\section*{Worked problem: line-end shortening in the Gaussian blur model}

\subsection*{Problem}

An ArF immersion step prints a long dark line of drawn width $w=45\,\mathrm{nm}$ in a clear field. The following model describes the exposure.

\begin{itemize}
\item All lengths are at wafer scale. The mask transmits intensity 0 in the line and 1 outside it.
\item The image is the mask intensity convolved with an isotropic, normalised Gaussian. Its assumed standard deviation along each axis is $s=25\,\mathrm{nm}$.
\item The resist is positive. It dissolves where the local dose exceeds an assumed clearing dose $E_c=10\,\mathrm{mJ/cm^2}$ and stays elsewhere.
\item The other end of the line, and every other feature, is far away compared with $s$.
\end{itemize}

The specification allows the long-line width to deviate by $\pm 4.5\,\mathrm{nm}$ and the tip of the line by $\pm 3\,\mathrm{nm}$ from target.

\begin{enumerate}
\item[(a)] Find the clear-field dose $E_s$ that prints the width at size far from the end.
\item[(b)] Derive the retreat $d$ of the line end at this dose, and evaluate it.
\item[(c)] Find the mask extension that puts the tip on target.
\item[(d)] Find the shape of the printed end: its radius of curvature at the tip, and the distance behind the tip at which the width enters its tolerance.
\item[(e)] With the extension of (c) in place, find the dose window that meets both tolerances.
\item[(f)] Find how the retreat changes with blur if the dose is reset to size each time. Compare the assumed blurs $20\,\mathrm{nm}$ and $30\,\mathrm{nm}$ with the original one.
\end{enumerate}

\subsection*{Conventions}

The $y$ axis runs along the line. The drawn line fills $|x|<w/2$, $y<0$, so its drawn end lies at $y=0$. A positive $d$ means that the printed tip lies at $y=-d$, inside the drawn line.

The standard normal density and distribution function are
\begin{equation}
\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad
\Phi(t)=\int_{-\infty}^{t}\varphi(t')\,dt'
=\frac12\left[1+\operatorname{erf}\frac{t}{\sqrt2}\right].
\label{eq:normal}
\end{equation}
$G$ denotes the inverse of $\Phi$: $G(\Phi(t))=t$. Differentiating this identity gives $G'(q)=1/\varphi(G(q))$. The line enters through the pure number
\begin{equation}
u=\frac{w}{s}=\frac{45\,\mathrm{nm}}{25\,\mathrm{nm}}=1.80.
\end{equation}

\subsection*{Solution}

\paragraph{Image of the line end.}
The mask intensity is 1 minus the indicator function of the drawn line. That indicator is a product of a function of $x$ and a function of $y$, and so is the Gaussian. The convolution therefore factorises:
\begin{equation}
I(x,y)=1-A(x)\,B(y).
\label{eq:image}
\end{equation}
The two factors are Gaussian integrals over the dark ranges:
\begin{align}
A(x)&=\int_{-w/2}^{w/2}\frac{e^{-(x-x')^2/2s^2}}{\sqrt{2\pi}\,s}\,dx'
=\Phi\!\left(\frac{x+w/2}{s}\right)-\Phi\!\left(\frac{x-w/2}{s}\right),
\label{eq:A}\\
B(y)&=\int_{-\infty}^{0}\frac{e^{-(y-y')^2/2s^2}}{\sqrt{2\pi}\,s}\,dy'
=\Phi\!\left(-\frac{y}{s}\right).
\label{eq:B}
\end{align}
The derivative of the first factor is
\begin{equation}
A'(x)=\frac1s\left[\varphi\!\left(\frac{x+w/2}{s}\right)-\varphi\!\left(\frac{x-w/2}{s}\right)\right].
\label{eq:Aprime}
\end{equation}
For $x>0$ the first argument has the larger magnitude, so $A'(x)<0$. Since $A$ is even, it has its maximum on the axis and falls steadily on both sides.

\paragraph{(a) Dose to size.}
Deep inside the line $y\to-\infty$ and $B\to1$. The resist edge lies where $E\,I=E_c$. For the printed width to equal $w$, this must hold at $x=\pm w/2$. Put
\begin{equation}
C_0=A(w/2)=\Phi(u)-\frac12=\frac12\operatorname{erf}\frac{w}{s\sqrt2}=0.4641.
\label{eq:C0}
\end{equation}
The relative threshold and the sizing dose follow:
\begin{equation}
T=\frac{E_c}{E_s}=1-C_0=0.5359,\qquad
E_s=\frac{E_c}{T}=\frac{10\,\mathrm{mJ/cm^2}}{0.5359}
=18.7\,\mathrm{mJ/cm^2}.
\label{eq:T}
\end{equation}
Because $A$ falls steadily away from the axis, there is one edge on each side.

\paragraph{(b) Retreat of the end.}
Resist remains where $I<T$, that is, where $A(x)B(y)>C_0$. The contour of the printed line is
\begin{equation}
A(x)\,\Phi\!\left(-\frac{y}{s}\right)=C_0.
\label{eq:contour}
\end{equation}
The largest $y$ on this contour belongs to the smallest $\Phi(-y/s)$, hence to the largest $A$. The tip thus lies on the axis, where
\begin{equation}
A_0=A(0)=2\Phi(u/2)-1=\operatorname{erf}\frac{w}{2s\sqrt2}=0.6319.
\label{eq:A0}
\end{equation}
Insert $x=0$ and $y=-d$ in \eqref{eq:contour}:
\begin{equation}
\Phi\!\left(\frac ds\right)=q,\qquad q=\frac{C_0}{A_0}.
\end{equation}
Applying $G$ to both sides gives the line-end shortening:
\begin{equation}
\boxed{\,d=s\,G\!\left[\frac{\operatorname{erf}\!\left(\dfrac{w}{s\sqrt2}\right)}
{2\operatorname{erf}\!\left(\dfrac{w}{2s\sqrt2}\right)}\right]\,}
\label{eq:d}
\end{equation}

\emph{Sign and limits.} The maximum of $A$ is on the axis, so $C_0<A_0$ and $q<1$. The error function increases, so $2C_0>A_0$ and $q>1/2$. Hence $d$ is finite and positive for every finite $w/s>0$. For $w/s\to\infty$, $q\to1/2$ and $d/s\to0$. For $w/s\to0$, $q\to1$ and $d/s\to\infty$.

\emph{Numbers.}
\begin{equation}
q=\frac{0.4641}{0.6319}=0.7344,\qquad
G(q)=0.6263,
\end{equation}
\begin{equation}
d=25\,\mathrm{nm}\times0.6263=15.7\,\mathrm{nm}.
\end{equation}

\emph{Check of the sign.} At the drawn end, $B(0)=1/2$ and the intensity on the axis is $1-A_0/2=0.6841$. This exceeds $T=0.5359$, so the resist there dissolves and the tip lies further in.

\emph{Origin of the retreat.} Take a very wide dark pad at the same dose. On its axis $A=1$, and its end satisfies $\Phi(d_{\rm pad}/s)=C_0$. Since $C_0<1/2$,
\begin{equation}
d_{\rm pad}=s\,G(C_0)=-2.25\,\mathrm{nm}<0.
\end{equation}
The pad's end advances beyond its drawn position. The narrow line retreats because sideways blur lowers its darkness on the axis from 1 to $A_0$.

\paragraph{(c) Mask extension.}
Move the drawn end from $y=0$ to $y=\Delta$. The image is translated by $\Delta$ along $y$. The sizing dose stays the same, since it was set where $B=1$. The tip then lies at
\begin{equation}
y_{\rm tip}=\Delta-d.
\label{eq:tip}
\end{equation}
The tip is on target for
\begin{equation}
\Delta=d=15.7\,\mathrm{nm}.
\end{equation}
The extension is a pure shift and leaves the shape of the printed end unchanged.

\paragraph{(d) Shape of the end.}
Solve \eqref{eq:contour} for $y$, with the drawn end at $y=0$:
\begin{equation}
y(x)=-s\,G\!\left(\frac{C_0}{A(x)}\right),\qquad |x|<\frac w2.
\label{eq:shape}
\end{equation}
As $|x|\to w/2$ the argument tends to 1 and $y\to-\infty$. The sides approach the full width asymptotically.

For the curvature, differentiate \eqref{eq:Aprime} once more and use $\varphi'(t)=-t\varphi(t)$:
\begin{equation}
A''(0)=-\frac{u\,\varphi(u/2)}{s^2}.
\end{equation}
At the tip $A'(0)=0$, so one term survives in the second derivative of \eqref{eq:shape}:
\begin{equation}
y''(0)=s\,G'(q)\,\frac{C_0}{A_0^2}\,A''(0)
=-\frac{q\,u\,\varphi(u/2)}{s\,A_0\,\varphi(d/s)}.
\end{equation}
The radius of curvature is $\rho=1/|y''(0)|$:
\begin{equation}
\rho=\frac{s\,A_0\,\varphi(d/s)}{u\,q\,\varphi(u/2)}
=\frac{25\,\mathrm{nm}\times0.6319\times0.3279}
{1.80\times0.7344\times0.2661}
=14.7\,\mathrm{nm}.
\end{equation}
This is smaller than the half-width $w/2=22.5\,\mathrm{nm}$, so the tip is more sharply curved than a semicircular cap of the line's width.

The smallest allowed width is $w_-=40.5\,\mathrm{nm}$. The contour reaches it at $x=w_-/2$, where $A=0.4922$. By \eqref{eq:shape} this point lies at
\begin{equation}
y=-25\,\mathrm{nm}\times G\!\left(\frac{0.4641}{0.4922}\right)
=-39.5\,\mathrm{nm}.
\end{equation}
Its distance behind the tip is
\begin{equation}
\ell=39.5\,\mathrm{nm}-15.7\,\mathrm{nm}=23.8\,\mathrm{nm}.
\end{equation}
From there inward the width meets its tolerance.

Does the mask extension restore the whole target end, or only its tip? The plot shows the printed contour at the sizing dose for $w=45\,\mathrm{nm}$ and $s=25\,\mathrm{nm}$, with the mask end at $y=0$ and at $y=\Delta$. The extension brings the tip to the target at $y=0$, but the contour still falls away on both sides and leaves the corners of the target unfilled.

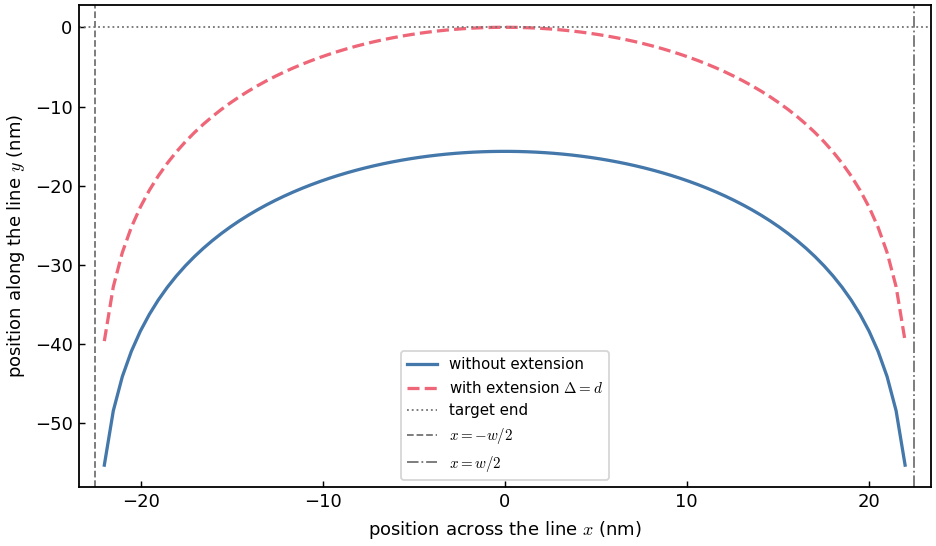

\paragraph{(e) Dose window.}
Let the actual dose be $E=E_s(1+\varepsilon)$. Resist remains where $I<T/(1+\varepsilon)$, so $C_0$ in the contour equation is replaced by
\begin{equation}
C=1-\frac{T}{1+\varepsilon}
\quad\Longleftrightarrow\quad
\varepsilon=\frac{T}{1-C}-1.
\label{eq:C}
\end{equation}
The long-line width $W$ and the retreat $D$ at this dose obey
\begin{equation}
A(W/2)=C,\qquad D=s\,G\!\left(\frac{C}{A_0}\right).
\label{eq:WD}
\end{equation}
A higher dose raises $C$. It narrows the line and increases the retreat.

\emph{Slopes at the sizing dose.} From \eqref{eq:C}, $dC/d\varepsilon=T$ at $\varepsilon=0$. With \eqref{eq:Aprime} and \eqref{eq:WD},
\begin{align}
\frac{dW}{d\varepsilon}&=-\frac{2sT}{\varphi(0)-\varphi(u)}=-83.7\,\mathrm{nm},\\
\frac{dD}{d\varepsilon}&=\frac{sT}{A_0\,\varphi(d/s)}=64.7\,\mathrm{nm}.
\end{align}
To first order, one percent more dose changes the width by $-0.837\,\mathrm{nm}$ and the retreat by $0.647\,\mathrm{nm}$. Each side edge moves by half the width change, so the tip moves 1.54 times as far as a side edge.

\emph{Limits from the width.} Put the two extreme widths into $C=A(W/2)$, then use \eqref{eq:C} and \eqref{eq:WD}:
\begin{center}
\begin{tabular}{cccc}
$W$ (nm) & $C$ & $\varepsilon$ (\%) & $D$ (nm)\\
\hline
$49.5$ & $0.4348$ & $-5.18$ & $12.3$\\
$45$ & $0.4641$ & $0$ & $15.7$\\
$40.5$ & $0.4922$ & $5.54$ & $19.2$
\end{tabular}
\end{center}

\emph{Limits from the tip.} With the extension $\Delta=d$, the tip lies at $y_{\rm tip}=d-D$. The tolerance $\delta=3\,\mathrm{nm}$ requires $d-\delta\le D\le d+\delta$. The corresponding contour levels are
\begin{equation}
C_\pm=A_0\,\Phi\!\left(\frac{d\pm\delta}{s}\right),\qquad
C_-=0.4383,\quad C_+=0.4880.
\end{equation}
Equation \eqref{eq:C} converts them to dose errors:
\begin{equation}
\varepsilon_-=-4.59\,\%,\qquad \varepsilon_+=4.67\,\%.
\end{equation}

\emph{Common window.} Both $W$ and $D$ vary monotonically with dose, so each tolerance admits one interval of $\varepsilon$. The interval of the tip lies inside that of the width. The tip therefore sets both limits:
\begin{equation}
17.8\,\mathrm{mJ/cm^2}\;\le E\le\;19.5\,\mathrm{mJ/cm^2}.
\end{equation}
The full dose latitude is $\varepsilon_+-\varepsilon_-=9.25\,\%$ of the sizing dose.

\paragraph{(f) Change of blur.}
The dose is now reset so that the long line prints at $w$ for each $s$. Then \eqref{eq:d} holds with the new $s$. Write $d=s\,G(q(u))$ with $u=w/s$. The quotient rule gives
\begin{equation}
\frac{dq}{du}=\frac{\varphi(u)-q\,\varphi(u/2)}{A_0}.
\end{equation}
At fixed $w$, $du/ds=-u/s$. The chain rule yields
\begin{equation}
\frac{dd}{ds}=\frac ds+\frac{u\,[\,q\,\varphi(u/2)-\varphi(u)\,]}{A_0\,\varphi(d/s)}
=0.626+1.01=1.64.
\label{eq:ds}
\end{equation}
The first term is the plain scaling of $d$ with $s$. The second comes from the changed ratio $w/s$. To first order, the tip tolerance allows a blur change of
\begin{equation}
|\delta s|=\frac{3\,\mathrm{nm}}{1.64}=1.83\,\mathrm{nm}.
\end{equation}

Full evaluation of \eqref{eq:T} and \eqref{eq:d} gives the table below. The mask keeps the extension $\Delta=15.7\,\mathrm{nm}$ found for the original blur, and the last column is $y_{\rm tip}=\Delta-d(s)$.
\begin{center}
\begin{tabular}{cccc}
$s$ (nm) & $E_s$ ($\mathrm{mJ/cm^2}$) & $d$ (nm) & $y_{\rm tip}$ (nm)\\
\hline
$20$ & $19.5$ & $8.23$ & $7.42$\\
$25$ & $18.7$ & $15.7$ & $0$\\
$30$ & $17.6$ & $24.4$ & $-8.78$
\end{tabular}
\end{center}
At both other blurs the tip misses its tolerance of $\pm3\,\mathrm{nm}$, although the long line prints at size. Resetting the dose restores the width; the mask extension must be recalculated from \eqref{eq:d} to restore the tip.